\section*{Discarded runs in the Oreshkov--Costa--Brukner causal inequality}

\subsection*{Game and premises}

Alice receives a bit $a$ and returns a bit $x$. Bob receives two bits $b,b'$ and returns a bit $y$. In one run each party takes in one system, acts on it, and sends one system out. The run is won (event $G$) if $x=b$ when $b'=0$, and if $y=a$ when $b'=1$. The score $p$ is the probability of a win among the runs that are counted. A variable $\lambda$ collects the classical data fixed before the inputs are drawn, including shared random numbers and the order of the parties.

\begin{itemize}
\item[(F)] Free inputs. The bits $a,b,b'$ are uniform, independent of each other and independent of $\lambda$.
\item[(O)] Causal order. Given $\lambda$, either Alice acts first ($A\prec B$) and the distribution of $x$ does not depend on $b,b'$, or Bob acts first ($B\prec A$) and the distribution of $y$ does not depend on $a$. The first party may send the second a message of any size.
\item[(C)] Complete record. Every run is counted.
\end{itemize}

These premises give the Oreshkov--Costa--Brukner inequality $p\le 3/4$. The assumption examined here is (C); premises (F) and (O) are kept.

\subsection*{Where the complete record enters}

Fix a $\lambda$ with $A\prec B$. By (F) and (O), $b$ is uniform and independent of $x$:
\begin{equation}\label{eq:factor}
P(x,b\,|\,\lambda,b'=0)=\tfrac12\,P(x|\lambda).
\end{equation}
Summing over $x=b$ gives $1/2$. Bob's guess is right with probability at most 1. For $B\prec A$ the roles are exchanged. With $q$ the probability of $A\prec B$,
\begin{equation}\label{eq:branches}
P(G|b'=0)\le \frac q2+(1-q),\qquad P(G|b'=1)\le q+\frac{1-q}{2}.
\end{equation}
In the mean of the two, $q$ cancels:
\begin{equation}\label{eq:ocb}
P(G)\le\frac34 .
\end{equation}
So far (C) has not been used. It enters in the last step, the identification $p=P(G)$.

Now drop (C). Let $K$ be the event that a run is kept, $\eta=P(K)>0$ the acceptance, and $\epsilon=1-\eta$ the discarded fraction. A party that obtains no outcome writes 0, so $x$ and $y$ are defined in every run and \eqref{eq:ocb} still holds. The score becomes $p=P(G|K)$. By Bayes' theorem, \eqref{eq:factor} is replaced in the kept runs by
\begin{equation}\label{eq:bayes}
P(x,b\,|\,\lambda,b'=0,K)=\tfrac12\,P(x|\lambda)\,R,\qquad
R=\frac{P(K|x,b,\lambda,b'=0)}{P(K|\lambda,b'=0)} .
\end{equation}
The factor $R$ can correlate $x$ with $b$ although no signal passes from Bob to Alice.

Suppose $K$ is fixed by $\lambda$, as for a preparation that is heralded before the inputs are drawn. Then $R=1$, and likewise for the other order. Conditioning on $K$ changes the distribution of $\lambda$, and with it $q$, but preserves (F) and (O). Since \eqref{eq:ocb} does not contain $q$, such a selection leaves $p\le3/4$ intact. A correction requires a selection that is not fixed before the inputs are drawn.

\subsection*{The corrected bound}

Let $r$ be the probability of a win among the discarded runs. Then
\begin{equation}\label{eq:split}
P(G)=\eta\,p+\epsilon\, r,\qquad\text{that is,}\qquad p=P(G)+\epsilon\,(p-r).
\end{equation}
Fair sampling, $r=p$, would restore $p\le3/4$, but it is a further premise. Without it, use $r\ge0$, $p\le1$ and \eqref{eq:ocb}:
\begin{equation}\label{eq:bound}
p\le\min\Bigl\{1,\frac{3}{4\eta}\Bigr\}=\frac34+\Delta,\qquad
\Delta=\min\Bigl\{\frac14,\;\frac{3\epsilon}{4(1-\epsilon)}\Bigr\}.
\end{equation}
For $\epsilon\le1/4$ the correction is
\begin{equation}\label{eq:first}
\Delta=\frac{3\epsilon}{4}+\frac{3\epsilon^2}{4(1-\epsilon)} .
\end{equation}
The first correction is $3\epsilon/4$, and the remainder is a fraction $\epsilon$ of $\Delta$. For $\epsilon\ge1/4$ the correction saturates at $\Delta=1/4$, and the bound is the trivial $p\le1$.

A classical strategy attains \eqref{eq:bound}. Let $\lambda$ consist of two fair coins: one sets the order, the other is a shared bit $u$. The first party returns $u$ as its guess and sends its inputs to the second party, who returns the right guess. A run is lost in two cases:
\begin{itemize}
\item $A\prec B$, $b'=0$ and $u\ne b$;
\item $B\prec A$, $b'=1$ and $u\ne a$.
\end{itemize}
For each input triple the probability of a loss is $\tfrac12\cdot\tfrac12=\tfrac14$. The second party knows $u$ and all three inputs, and so knows whether the run is lost. It discards a lost run with probability $t$ and keeps every won run. Hence
\begin{equation}\label{eq:attack}
\eta=1-\frac t4,\qquad p=\frac{3/4}{1-t/4}=\frac{3}{4\eta}.
\end{equation}
As $t$ goes from 0 to 1 this covers $3/4\le\eta\le1$. Smaller $\eta$ with $p=1$ follows from $t=1$ and further discards at random. In this strategy the acceptance is the same for all eight input triples. A check that the acceptance does not depend on the inputs therefore cannot lower \eqref{eq:bound}.

That check does lower the bound when the order is also the same in every run, say $q=1$. The two values of $b'$ then have equal weight among the kept runs. By \eqref{eq:branches}, a run with $b'=0$ is both kept and won with probability at most $1/2$. Thus $P(G|K,b'=0)\le 1/(2\eta)$, and for $\eta\ge1/2$
\begin{equation}\label{eq:fixed}
p\le\frac12+\frac1{4\eta}=\frac34+\frac{\epsilon}{4}+O(\epsilon^2).
\end{equation}
To attain it, use the strategy above with $q=1$. Bob discards a lost run with probability $t$, and a run with $b'=1$ with probability $t/2$, so that $\eta=1-t/2$ for every input. The two extra premises reduce the first correction by a factor of 3.

\subsection*{The margin of the process $W$}

Alice has an input qubit $A_1$ and an output qubit $A_2$; Bob has $B_1$ and $B_2$. Write $X,Z$ for Pauli matrices, with identities on the other qubits understood, and $\Pi^Z_s=(I+sZ)/2$, $\Pi^X_s=(I+sX)/2$ for $s=\pm1$. A local operation is represented by its Choi operator. The convention is that projecting on a pure state $\Pi$ and then preparing $\Pi'$ has the operator $\Pi\otimes\Pi'^{\,T}$, transposed in the $Z$ basis. The projectors used below are real, so the transpose has no effect on them. A process $W$ assigns the probabilities
\begin{equation}\label{eq:born}
P_W(x,y|a,b,b')=\mathrm{Tr}\bigl[W\,(M_{x|a}\otimes N_{y|b,b'})\bigr].
\end{equation}
Mix the Oreshkov--Costa--Brukner process, with weight $v$ (the visibility, $0\le v\le1$), with the white noise $I/4$:
\begin{equation}\label{eq:W}
W_v=\frac14\Bigl[I+\frac{v}{\sqrt2}\,(S_{AB}+S_{BA})\Bigr],\qquad
S_{AB}=Z_{A_2}Z_{B_1},\quad S_{BA}=Z_{A_1}X_{B_1}Z_{B_2}.
\end{equation}
The two strings anticommute and each squares to $I$. So $T=(S_{AB}+S_{BA})/\sqrt2$ obeys $T^2=I$, and $W_v$ has the eigenvalues $(1\pm v)/4\ge0$ and trace 4. Trace-preserving operations satisfy $\mathrm{Tr}_{A_2}M=I$ and $\mathrm{Tr}_{B_2}N=I$. Then $\mathrm{Tr}[NZ_{B_1}]=0$ removes $S_{AB}$ from \eqref{eq:born}, $\mathrm{Tr}[MZ_{A_1}]=0$ removes $S_{BA}$, and the identity term gives 1. Hence $W_v$ is a valid process.

Introduce the signs $\alpha=(-1)^a$, $\beta=(-1)^b$, $\xi=(-1)^x$, $\zeta=(-1)^y$, and choose
\begin{equation}\label{eq:ops}
M_{x|a}=\Pi^Z_\xi\otimes\Pi^Z_\alpha,\qquad
N_{y|b,1}=\Pi^Z_\zeta\otimes\Pi^Z_\beta,\qquad
N_{y|b,0}=\Pi^X_\zeta\otimes\Pi^Z_{\beta\zeta}.
\end{equation}
For each $b'$ one string survives the trace:
\begin{equation}\label{eq:PW}
P_W(x,y|a,b,1)=\frac14\Bigl(1+\frac{v\,\alpha\zeta}{\sqrt2}\Bigr),\qquad
P_W(x,y|a,b,0)=\frac14\Bigl(1+\frac{v\,\xi\beta}{\sqrt2}\Bigr).
\end{equation}
A win means $\alpha\zeta=1$ in the first case and $\xi\beta=1$ in the second, so
\begin{equation}\label{eq:pW}
p_W=\frac{2+\sqrt2\,v}{4}.
\end{equation}
This exceeds $3/4$ if and only if $v>1/\sqrt2$. At $v=1$ the score is 0.8536 and the margin over $3/4$ is 0.1036.

If the same score is obtained among kept runs, it must be compared with \eqref{eq:bound}. A violation then requires $p_W>3/(4\eta)$, or
\begin{equation}\label{eq:vc}
v>v_c=\frac1{\sqrt2}\Bigl(1+\frac{3\epsilon}{1-\epsilon}\Bigr)=\frac{1+3\epsilon}{\sqrt2}+O(\epsilon^2).
\end{equation}
A visibility $v\le1$ can meet this condition if and only if $\eta>3/(2+\sqrt2)=0.8787$.

\subsection*{Postselected simulation on four transmons}

Model four transmons as qubits $1,2,3,4$, standing for $A_1,A_2,B_1,B_2$. Prepare them in the state $\rho=W_v/4$ as follows. Draw three fair signs $z_1,z_2,z_4$; these make up $\lambda$. Put qubits 1, 2 and 4 in the corresponding $Z$ eigenstates, and put qubit 3 in the state
\begin{equation}\label{eq:prep}
\rho_3=\frac12\Bigl[I+\frac{v}{\sqrt2}\,(z_2Z+z_1z_4X)\Bigr].
\end{equation}
In the average over the signs, the term $z_2Z$ produces $S_{AB}$ and the term $z_1z_4X$ produces $S_{BA}$, which gives $\rho$.

Each transmon is read once. Qubits 1, 2 and 4 are read in the $Z$ basis. Qubit 3 is read in the $Z$ basis if $b'=1$ and in the $X$ basis if $b'=0$. Call the recorded signs $s_1,\dots,s_4$. The guesses are $\xi=s_1$ and $\zeta=s_3$. The preparation of an output in \eqref{eq:ops} is replaced by a matching rule: the run is kept if
\begin{equation}\label{eq:match}
s_2=\alpha\quad\text{and}\quad
s_4=\begin{cases}\beta,& b'=1,\\ \beta s_3,& b'=0.\end{cases}
\end{equation}
With error-free readout, a kept run with given $x,y$ corresponds to the projector $M_{x|a}\otimes N_{y|b,b'}$. Therefore
\begin{equation}\label{eq:sim}
P(x,y,K|a,b,b')=\mathrm{Tr}\bigl[\rho\,(M_{x|a}\otimes N_{y|b,b'})\bigr]=\tfrac14\,P_W(x,y|a,b,b').
\end{equation}
The acceptance is $\eta=1/4$ for every input, and the kept runs reproduce \eqref{eq:PW}.

The state is prepared before the inputs are drawn, and the readouts are local. So $x$ does not depend on $b,b'$, and $y$ does not depend on $a$. The simulation obeys (F) and (O), and over all runs $P(G)=1/2$.

The factor $R$ of \eqref{eq:bayes} follows directly. Given $\lambda$, Alice's guess is $\xi=z_1$, and her half of \eqref{eq:match} holds with probability $1/2$. For $b'=0$, the sign $s_3$ has mean $vz_1z_4/\sqrt2$ by \eqref{eq:prep}. Bob's half, $s_3=\beta z_4$, then holds with probability $(1+v\xi\beta/\sqrt2)/2$. Hence
\begin{equation}\label{eq:R}
R=1+\frac{v\,\xi\beta}{\sqrt2}.
\end{equation}
The whole correlation between $x$ and $b$ in \eqref{eq:PW} is supplied by the selection.

The same matching rule admits $p=1$ without any message. Replace qubit 3 by the two classical signs $z_2$ and $z_1z_4$. Let Bob set $s_3=z_2$ if $b'=1$ and $s_3=z_1z_4$ if $b'=0$. Then \eqref{eq:match} implies $s_3=\alpha$ in the first case and $s_1=\beta$ in the second. Every kept run is won, and the acceptance is again $1/4$.

\subsection*{Readout errors and lost outcomes}

Return to the four qubits and assume independent readout errors. A true outcome $+1$ is recorded as $-1$ with probability $e_0$, and a true $-1$ is recorded as $+1$ with probability $e_1$. The change of basis on qubit 3 is taken to be free of error. For a true outcome $z_i$, the recorded sign has the mean
\begin{equation}\label{eq:readout}
\langle s_i\rangle=fz_i+d,\qquad f=1-e_0-e_1,\qquad d=e_1-e_0 .
\end{equation}
In the state $\rho$, the product $z_2z_3$ has mean $v/\sqrt2$ for $b'=1$, and $z_1z_3z_4$ has mean $v/\sqrt2$ for $b'=0$. Every other product of distinct true signs has mean zero. Averaging the indicator function of \eqref{eq:match} gives
\begin{equation}\label{eq:acc}
P(K|a,b,1)=\tfrac14(1+\alpha d)(1+\beta d),\qquad
P(K|a,b,0)=\tfrac14(1+\alpha d)(1+\beta d^2).
\end{equation}
For $d\neq0$ the acceptance depends on the inputs. The bound \eqref{eq:bound} still applies, since its derivation uses the mean acceptance alone.

For given $b'$ and a given record, one of the four pairs $(a,b)$ satisfies \eqref{eq:match}. This pair is drawn with probability $1/4$, whatever the record. So the mean acceptance stays $1/4$ for each $b'$, and the kept records have the same distribution as all records. A kept run is won if $s_2s_3=1$ for $b'=1$, and if $s_1s_3s_4=1$ for $b'=0$. By \eqref{eq:readout} these products have the means $f^2v/\sqrt2+d^2$ and $f^3v/\sqrt2+d^3$. The score of the simulation is
\begin{equation}\label{eq:psim}
p_{\rm sim}=\frac12+\frac{v\,(f^2+f^3)}{4\sqrt2}+\frac{d^2+d^3}{4},
\end{equation}
which reduces to \eqref{eq:pW} for $f=1$, $d=0$.

Assume also that each readout returns, with probability $\ell$ and independently of everything else, a third outcome that represents a level outside the qubit. Such runs are discarded too. This leaves \eqref{eq:psim} unchanged and gives
\begin{equation}\label{eq:loss}
\epsilon_\ell=1-(1-\ell)^4,\qquad \eta=\tfrac14\,(1-\epsilon_\ell),
\end{equation}
where $\epsilon_\ell$ is the fraction of runs with at least one third outcome.

\subsection*{Size of the correction}

Take the assumed model parameters $v=0.98$, $e_0=0.01$, $e_1=0.03$ and $\ell=0.005$. The numbers that follow belong to this model. Equation \eqref{eq:psim} gives $p_{\rm sim}=0.8130$, a margin of 0.0630 over $3/4$. By \eqref{eq:bound}, the correction equals this margin at a discarded fraction
\begin{equation}\label{eq:epsc}
\epsilon_c=1-\frac{3}{4p_{\rm sim}}=0.0775.
\end{equation}
Each row of the table evaluates \eqref{eq:bound} with the discards named in it. The last row contains all discards of the model.

\begin{center}
\begin{tabular}{lcccc}
\hline
Discards allowed for & $\eta$ & $\Delta$ & bound & $p_{\rm sim}-\text{bound}$\\
\hline
none & 1 & 0 & $3/4$ & $0.0630$\\
third outcomes & 0.9801 & 0.0152 & 0.7652 & $0.0478$\\
matching rule & $1/4$ & $1/4$ & 1 & $-0.1870$\\
both & 0.2450 & $1/4$ & 1 & $-0.1870$\\
\hline
\end{tabular}
\end{center}

The third outcomes alone discard $\epsilon_\ell=0.0199$, which lies in the range of \eqref{eq:first}. The first correction is $3\epsilon_\ell/4=0.0149$, against the full value 0.0152. This takes 24 per cent of the margin. For error-free readout, the same loss raises the threshold visibility \eqref{eq:vc} from 0.707 to 0.750.

The matching rule discards $3/4$ of the runs, beyond the saturation point $\epsilon=1/4$. The correction is then $\Delta=1/4$, which is 3.97 times the margin of the model and 2.41 times the margin of the noiseless process. By \eqref{eq:split} with $P(G)=1/2$, the discarded runs of the model are won with probability $r=0.398$. Their deficit below $1/2$ balances the excess of the kept runs.

\subsection*{Largest acceptance of a circuit that reproduces $W$}

Allow any quantum circuit with the order $A\prec B$, with ancillas and a final keep-or-discard measurement. By the realisation theorem for quantum combs in finite dimensions, such circuits correspond to pairs of operators with
\begin{equation}\label{eq:comb}
0\le E_{AB}\le C_{AB},\qquad C_{AB}=C'\otimes I_{B_2},\qquad \mathrm{Tr}_{B_1}C'=\sigma_{A_1}\otimes I_{A_2},
\end{equation}
where $\sigma$ is a density matrix. Inserted in \eqref{eq:born}, $C_{AB}$ gives the probability of $x,y$, and $E_{AB}$ gives the joint probability of $x,y$ and $K$. Exchanging the parties defines $E_{BA}$ and $C_{BA}$. A mixture of the two orders reproduces the noiseless process $W_1$ for all local operations, with acceptance $\eta$, if
\begin{equation}\label{eq:repro}
qE_{AB}+(1-q)E_{BA}=\eta\,W_1 .
\end{equation}

The operator $C_{AB}$ has trace 4 and acts as the identity on $B_2$, while $S_{BA}$ contains $Z_{B_2}$. So $\mathrm{Tr}[C_{AB}S_{BA}]=0$. Since $I+S_{BA}\ge0$, and by the same argument for the other order,
\begin{equation}\label{eq:traces}
\mathrm{Tr}\bigl[E_{AB}(I+S_{BA})\bigr]\le4,\qquad
\mathrm{Tr}\bigl[E_{BA}(I+S_{AB})\bigr]\le4 .
\end{equation}
Now $W_1=Q/2$, with the projector $Q=(I+T)/2$. A positive operator that enters \eqref{eq:repro} with nonzero weight is therefore supported on the range of $Q$. For either string $S$ one has $TS+ST=\sqrt2\,I$, and hence $QSQ=Q/\sqrt2$. Each inequality in \eqref{eq:traces} becomes $(1+1/\sqrt2)\,\mathrm{Tr}E\le4$. The trace of \eqref{eq:repro} then gives
\begin{equation}\label{eq:etamax}
\eta\le\frac{1}{1+1/\sqrt2}=2-\sqrt2=0.5858.
\end{equation}
Equality is reached with $q=1$, $E_{AB}=\eta W_1$ and $C_{AB}=(I+\eta S_{AB}/\sqrt2)/4$. These satisfy \eqref{eq:comb}, because at $\eta=2-\sqrt2$ the difference is $C_{AB}-E_{AB}=(1-\eta)(I-S_{BA})/4\ge0$.

This optimal circuit has a fixed order and an acceptance that does not depend on the inputs. The stronger bound \eqref{eq:fixed} applies to it and equals 0.9268, above its score of 0.8536. The limit \eqref{eq:etamax} also lies below $3/4$. Under (F) and (O), every circuit that reproduces $W_1$ in the sense of \eqref{eq:repro}, on four transmons or with further ancillas, therefore has the saturated correction $\Delta=1/4$ in \eqref{eq:bound}.

The comparison of the limit \eqref{eq:etamax} with the corrected bounds is shown in the figure, which plots against $\eta$ the general bound \eqref{eq:bound} and the bound \eqref{eq:fixed} for a fixed order and an input-independent acceptance. Both rise from $3/4$ as runs are discarded, and they reach the trivial value 1 at $\eta=3/4$ and $\eta=1/2$, respectively. The score 0.8536 of $W_1$ (horizontal line) exceeds the general bound only for $\eta>0.8787$, and it lies below both bounds at every acceptance up to the circuit limit 0.5858 (vertical line).

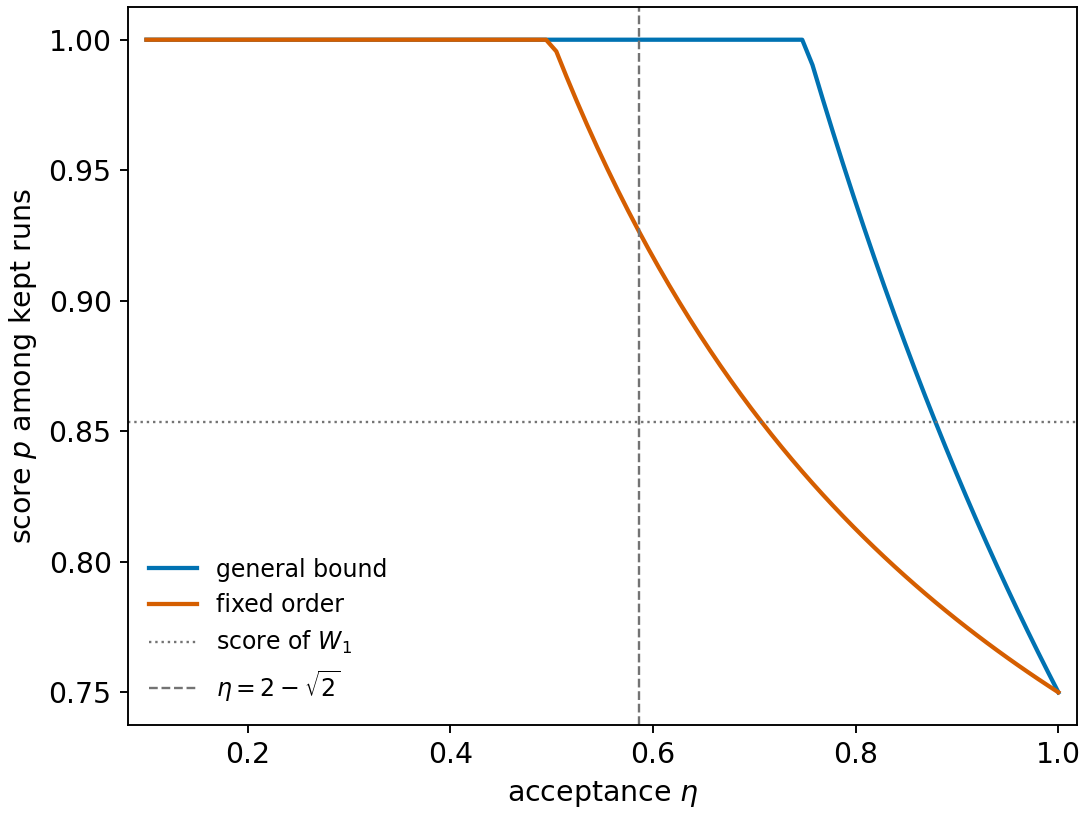

